A row of identical hard spheres, struck at one end, passes its motion on from atom to atom. Somewhere between the gentle starts and the steep ones lies a borderline angle $\theta_c$, at which the struck atom leaves exactly as tilted as the atom that hit it. How much kinetic energy gets through such a collision? No energy is marked in the drawing, but two lengths in it are enough for an estimate.

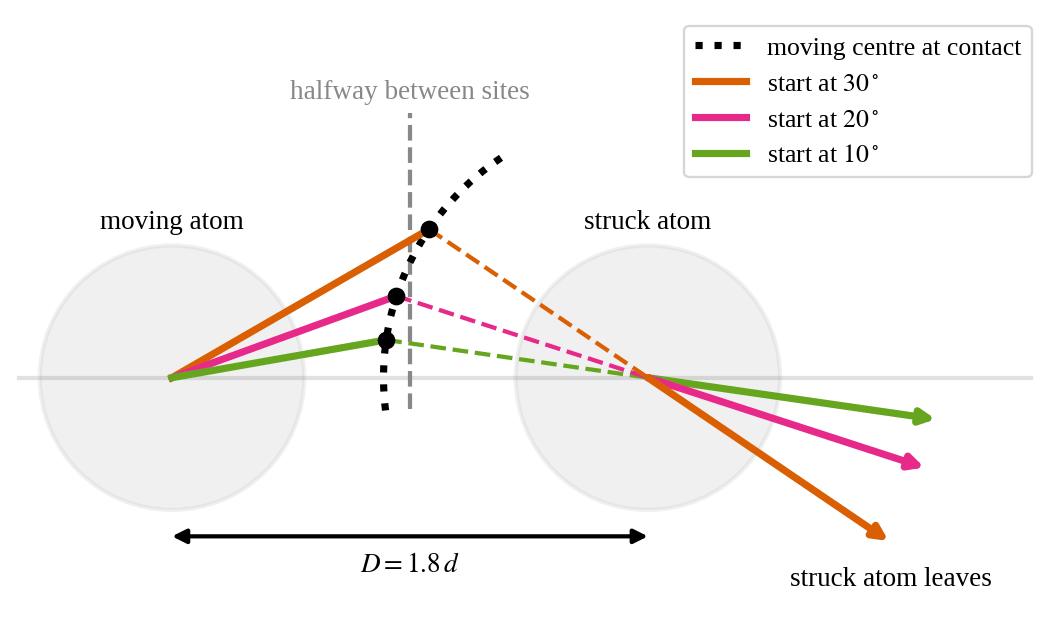

**The place to read**

The centres are a distance $D$ apart when both atoms are on their sites, and a distance $d$ apart at contact. The dotted curve is therefore an arc of radius $d$ about the struck atom. The spheres are smooth, so the blow acts only along the line of centres. Each arrow on the right continues its dashed line.

Follow the dotted curve up to where it crosses the grey halfway line. A moving atom that makes contact there forms an isosceles triangle with the two sites, so the incoming and outgoing tilts are equal in size and opposite in sign. This is the borderline collision. Contacts to the left of the grey line bring the motion closer to the row; contacts to the right turn it further away. The black dots sort the three coloured starts accordingly.

**Two lengths**

Measure the height $h$ of the crossing above the row, and take the double arrow below as the measure of $D$. I read

$$
\frac{h}{D}=0.24\pm0.01 .
$$

The crossing lies $D/2$ from the first site along the row, so

$$
t\equiv\tan\theta_c=\frac{h}{D/2}=0.48\pm0.02,
\qquad
\theta_c\approx 26^\circ\pm1^\circ .
$$

**From angle to energy**

For equal masses and an elastic collision, the struck atom takes over the component of the incoming velocity along the line of centres. If $\phi$ is the angle between the incoming direction and that line, the speed ratio is $\cos\phi$ and the energy ratio is $\cos^2\phi$. At the borderline the two equal tilts add up to $\phi=2\theta_c$, which gives

$$
\frac{v'}{v}=\cos2\theta_c=\frac{1-t^2}{1+t^2}
=\frac{0.770}{1.230}\approx0.63,
\qquad
\frac{E'}{E}\approx0.39 .
$$

Here $v$ and $E$ belong to the incoming atom before the blow, $v'$ and $E'$ to the struck atom after it. Repeating the sum with $t=0.46$ and $t=0.50$ gives energy ratios of 0.42 and 0.36. The estimate is

$$
\frac{E'}{E}=0.39\pm0.03 .
$$

The printed spacing offers a check that needs no ruler. In the isosceles triangle $\cos\theta_c=D/(2d)=0.90$, so $\cos2\theta_c=2(0.90)^2-1=0.62$ and the energy ratio is 0.384, well inside the reading error.

More than half the energy therefore stays behind with the incoming atom, even though the tilt has not grown at all. Keeping the direction and keeping the energy are separate demands. The second depends on the bend between a solid line and its dashed continuation, and that bend is already considerable for the magenta start.

**What happens further down the row**

With fixed $d$, the next collision is the mirror image of this one, and the pulse can zigzag along the row at constant tilt. Its energy after three collisions is $0.39^3\approx0.06$ of the initial value; the reading error widens this to roughly 0.05–0.08.

The zigzag is also unstable, and the same reading tells how strongly. Contact geometry gives $\sin\phi=(D/d)\sin\theta$ for a start at angle $\theta$, and the outgoing tilt has size $\phi-\theta$. Its derivative with respect to $\theta$ is $(D/d)\cos\theta/\cos\phi-1$. At the borderline, where $D/d=2\cos\theta_c$ and $\phi=2\theta_c$, this becomes

$$
\frac{2\cos^2\theta_c}{\cos2\theta_c}-1
=\frac{1}{\cos2\theta_c}
=\frac{v}{v'}\approx1.6\pm0.1 .
$$

A small departure from the borderline tilt is thus multiplied, at each collision, by the inverse of the factor that multiplies the speed. The slower the struck atom leaves, the more sharply the collision separates neighbouring starts.

The arrows allow an independent test. Measure the downward tilts of the magenta and orange arrows with a protractor, subtract them, and divide by the $10^\circ$ between their starts. This is the mean slope over an interval that contains $\theta_c$, and it should come out close to the value above. An error of $1^\circ$ in each tilt can shift it by up to 0.2, so the arrows test the growth factor less sharply than the crossing determines it.

The repeated zigzag relies on hard spheres that start from rest on their sites. Real atoms repel softly, and their effective $d$ increases as the energy falls. The crossing would then move from one collision to the next, so the three-collision figure applies only to the fixed-diameter row.